Diminishing return of doping under dopant clustering

When m ionised donors and m electrons combine into a neutral cluster, the dopant concentration N and the electron concentration n part company. This section derives n(N), its high-dose limit n → (N/(mK))^(1/(2m)), and the consequence for a field-emission contact: the tunnelling exponent, which falls as N^(-1/2) without clusters, tends to a fall as N^(-1/(4m)).

1. Premises and conventions

Concentrations are numbers per volume. The elementary charge q is positive, ε is the permittivity of the semiconductor (relative value times ε₀), and ln is the natural logarithm. Barrier heights are energies. The integer m ≥ 1 is the number of donors in a cluster. The derivation uses these premises.

(a) At the anneal temperature T the reaction

m D⁺ + m e⁻ ⇌ D_m

is in equilibrium. D_m is neutral and is the sole form of clustered dopant in the model. Each species has a chemical potential of the dilute form μ = μ° + k_B T ln(c/c°), where c is its concentration and c° a common reference concentration.

(b) Every donor outside a cluster is ionised, both at the anneal and in the finished contact. Holes are left out of the charge balance.

(c) Cooling and contact formation leave the cluster population unchanged. Clusters stay neutral in the depletion layer of the contact.

(d) The depletion layer has uniform donor charge and no mobile charge. The image force is left out. The Fermi level lies at the conduction-band edge of the neutral semiconductor, and the barrier height Φ, measured from the Fermi level to the band edge at the interface, does not depend on N.

(e) Current is carried by tunnelling at the Fermi level, with one tunnelling mass m_t and the leading WKB transmission. The specific contact resistivity is ρ_c = ρ₀ exp(S), where exp(-S) is the transmission and the prefactor ρ₀ is held fixed as N varies.

2. Equilibrium at the anneal

Let D be the concentration of ionised donors, n that of electrons and C that of clusters. Equilibrium of the reaction requires

μ_C = m μ_D + m μ_e.

Inserting the dilute forms and dividing by k_B T gives

ln(C/c°) = m ln(D/c°) + m ln(n/c°) - ΔG°/(k_B T),

with ΔG° = μ°_C - m μ°_D - m μ°_e. Exponentiation yields the law of mass action,

C = K D^m n^m,   K = (c°)^(1-2m) exp(-ΔG°/(k_B T)).   (1)

K is fixed once the anneal temperature is fixed. Its dimension is that of (c°)^(1-2m).

The clusters carry no charge, so neutrality under premise (b) reads n = D. Equation (1) then becomes

C = K n^(2m).   (2)

The power is twice m, rather than m, because each cluster consumes m donors and m electrons, and neutrality ties both concentrations to the same value n.

3. The dopant balance

Each cluster holds m donors. Counting all dopant atoms gives N = D + mC, or

N = n + mK n^(2m).   (3)

The two terms on the right are equal when n has the value n_s defined by mK n_s^(2m-1) = 1, that is,

n_s = (mK)^(-1/(2m-1)).   (4)

With the scaled variables ν = n/n_s and y = N/n_s, division of equation (3) by n_s gives

y = ν + ν^(2m).   (5)

Here mK n^(2m)/n_s = mK n_s^(2m-1) ν^(2m) = ν^(2m) has been used. The right side of equation (5) rises continuously from zero without bound as ν runs from zero to infinity. Each dose y > 0 therefore has one positive solution ν.

The fraction of dopant atoms in clusters is

1 - n/N = ν^(2m)/(ν + ν^(2m)) = t/(1 + t),   t = ν^(2m-1).   (6)

At n = n_s one has t = 1, so half the dopant atoms are clustered, and the dose N is twice n_s.

4. Low-dose and high-dose limits

Both terms in equation (5) are positive. Dropping either one gives an upper bound on ν:

ν < y,   ν < y^(1/(2m)).   (7)

For low dose, insert the first bound into ν = y - ν^(2m). This gives

y - y^(2m) < ν < y.

Division by y shows that ν/y → 1 as y → 0, since y^(2m-1) → 0. Hence n → N: dilute donors remain active.

For high dose, insert the second bound into ν^(2m) = y - ν. For y > 1 this gives

ν^(2m) > y - y^(1/(2m)),

and therefore

y^(1/(2m)) [1 - y^(1/(2m)-1)]^(1/(2m)) < ν < y^(1/(2m)).   (8)

The exponent 1/(2m) - 1 is negative, so the bracket tends to 1 as y → ∞. The two bounds close on each other, and

ν/y^(1/(2m)) → 1.

To restore the original variables, neglect n beside mK n^(2m) in equation (3), which the limit just proved permits at leading order. The result is

n → (N/(mK))^(1/(2m)).   (9)

The electron concentration still grows without bound in this model, but with the power 1/(2m) of the dose.

5. The barrier of the finished contact

By premise (c) the clusters formed at the anneal remain. The ionised donor concentration in the contact is therefore D = n, with n taken from equation (3), and this concentration sets the depletion charge. The total concentration N does not, because the clustered part is neutral.

Let x measure distance from the interface into the semiconductor, and let U(x) be the conduction-band edge relative to the Fermi level. The electrostatic potential ψ obeys ψ'' = -qn/ε. Since the electron potential energy varies as -qψ,

U'' = q²n/ε   for 0 < x < W.   (10)

At the depletion edge x = W the field vanishes, and by premise (d) the band edge meets the Fermi level. Thus U(W) = 0 and U'(W) = 0. Integrating equation (10) twice gives

U(x) = q²n (W - x)²/(2ε).

The interface condition U(0) = Φ fixes the width,

W = [2εΦ/(q²n)]^(1/2),   (11)

and the barrier can be written

U(x) = Φ (1 - x/W)².   (12)

6. The tunnelling exponent

An electron at the Fermi level has energy zero on this scale. The leading WKB exponent is

S = (2/ħ) ∫₀^W [2m_t U(x)]^(1/2) dx.

On the interval of integration 1 - x/W is not negative, so the square root of equation (12) is Φ^(1/2)(1 - x/W). The remaining integral is

∫₀^W (1 - x/W) dx = W/2.

Consequently

S = (2m_t Φ)^(1/2) W/ħ.   (13)

Substitution of equation (11) gives

S = (2Φ/(qħ)) (m_t ε/n)^(1/2).

This is condensed with the characteristic energy

E₀₀ = (qħ/2) [n/(m_t ε)]^(1/2),   S = Φ/E₀₀.   (14)

At fixed barrier height, mass and permittivity, S is proportional to n^(-1/2). Without clusters n = N, and the exponent falls as N^(-1/2).

With clusters, inserting the limit (9) into equation (14) gives

S → (2Φ/(qħ)) (m_t ε)^(1/2) (mK/N)^(1/(4m)).   (15)

The high-dose exponent thus falls as N^(-1/(4m)). The factor 1/(2m) comes from the chemical balance, and the further factor 1/2 comes from the width of the depletion barrier.

7. The return at finite dose

The passage between the two power laws follows from the logarithmic slope of n(N). Differentiating equation (5) gives dy/dν = 1 + 2mν^(2m-1). Hence

g ≡ d ln n/d ln N = (y/ν)/(dy/dν) = (1 + t)/(1 + 2mt).   (16)

Its derivative is

dg/dt = (1 - 2m)/(1 + 2mt)²,

which is negative for m ≥ 1. As the dose rises, t rises, and g falls steadily from 1 to 1/(2m). Since S is proportional to n^(-1/2),

d ln S/d ln N = -g/2.   (17)

The local power of the exponent therefore moves from -1/2 to -1/(4m).

Integration of equation (17) bounds the effect of a finite increase in dose. If N is multiplied by λ > 1 and the exponent changes from S to S', the inequalities 1/(2m) < g < 1 give

λ^(-1/2) < S'/S < λ^(-1/(4m)).   (18)

The inverse question is how much dopant is needed to halve the exponent. Equation (14) requires n, and hence ν, to increase fourfold. Equation (5) then gives the dose ratio

N'/N = [4ν + (4ν)^(2m)]/[ν + ν^(2m)] = (4 + 4^(2m) t)/(1 + t).   (19)

This ratio rises from 4 at low dose to 4^(2m) at high dose, because its derivative with respect to t is (4^(2m) - 4)/(1 + t)² > 0.

The contact resistivity follows from premise (e). With ρ₀ fixed,

-d ln ρ_c/d ln N = -dS/d ln N = Sg/2.   (20)

Both S and g fall as N rises, so the fractional reduction of ρ_c obtained from a given small fractional increase in dose also falls. Equation (20) separates two causes: the exponent itself becomes smaller, and a given small fractional increase in dose produces a smaller fractional increase in active charge.

8. Illustration: arsenic-doped silicon with two-donor clusters

Consider a model n-type silicon layer doped with arsenic, annealed at 1000 °C and then provided with a metal contact. Two-donor clusters mean m = 2, so equations (3) and (5) become

N = n + 2Kn⁴,   y = ν + ν⁴.

The model takes an assumed clustering concentration n_s = 2 × 10²⁰ cm⁻³ at the anneal temperature. Equation (4) then gives K = 6.25 × 10⁻⁶² cm⁹. The barrier height is an assumed 0.6 eV, and the tunnelling mass is an assumed 0.3 electron masses. The static dielectric constant is the compiled silicon value 11.7 at 300 K (Ioffe Institute), which the model applies to the doped layer.

Three total arsenic concentrations are compared, each four times the preceding one. For each, the positive root of y = ν + ν⁴ gives n = νn_s. Equations (11) and (14) then give W, E₀₀ and S. The last column is the exponent S₀ obtained by setting n = N, which removes clustering.

N (cm⁻³) | n (cm⁻³) | W (nm) | E₀₀ (meV) | S | S₀
10²⁰ | 9.13 × 10¹⁹ | 2.92 | 94.7 | 6.34 | 6.05
4 × 10²⁰ | 2.00 × 10²⁰ | 1.97 | 140 | 4.28 | 3.03
1.6 × 10²¹ | 3.18 × 10²⁰ | 1.56 | 177 | 3.39 | 1.51

At 300 K the thermal energy k_B T is 25.9 meV, below each E₀₀ in the table.

The first fourfold increase multiplies the exponent by 0.676, and the second by 0.793. Without clustering each step halves it. The high-dose law gives a factor 4^(-1/8) = 0.841 per step. The two calculated factors lie between these limits, as equation (18) requires.

At the middle dose n = n_s, and half the arsenic is clustered. At the highest dose the clustered fraction is 80.1 percent. There the limiting formula (9) gives n = 3.36 × 10²⁰ cm⁻³, compared with 3.18 × 10²⁰ cm⁻³ from the full balance. Equation (17) gives a local power d ln S/d ln N = −0.147, between the unclustered value -1/2 and the high-dose value -1/8.

The tunnelling exponent S is plotted against the total arsenic concentration N on logarithmic axes for two-donor clusters, with n_s = 2 × 10²⁰ cm⁻³, Φ = 0.6 eV, a tunnelling mass of 0.3 electron masses and a dielectric constant of 11.7 held fixed. The curve with clusters leaves the unclustered line as the dose rises and bends towards the shallower line of the high-dose law (15), staying above both. The vertical line marks the dose 2n_s, at which half the arsenic is clustered.

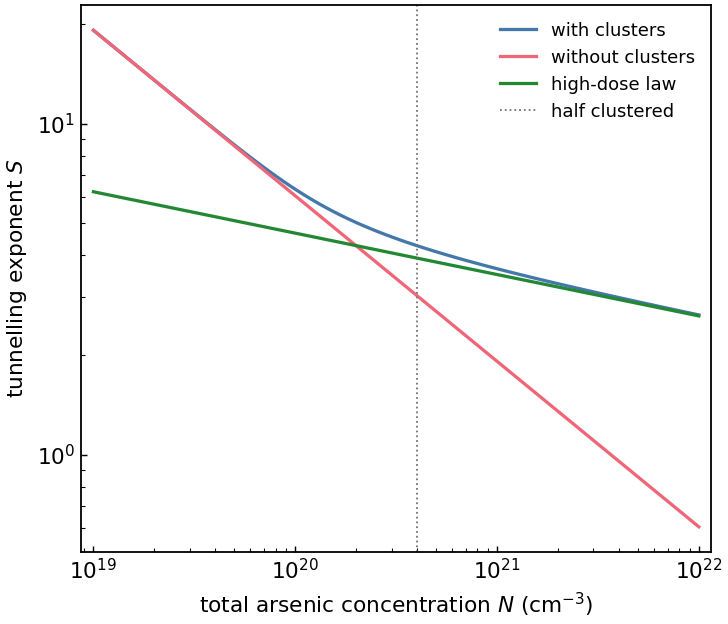

With the prefactor held fixed, the first fourfold increase in dose divides ρ_c by exp(S₁ - S₂) = 7.81, while the second divides it by exp(S₂ - S₃) = 2.43; the subscripts number the table rows. To halve the exponent of the first row, equation (19) requires the dose to be multiplied by 25.9, instead of by 4 without clustering. In this model, the same fourfold addition of arsenic thus buys a smaller reduction of contact resistivity at the higher dose.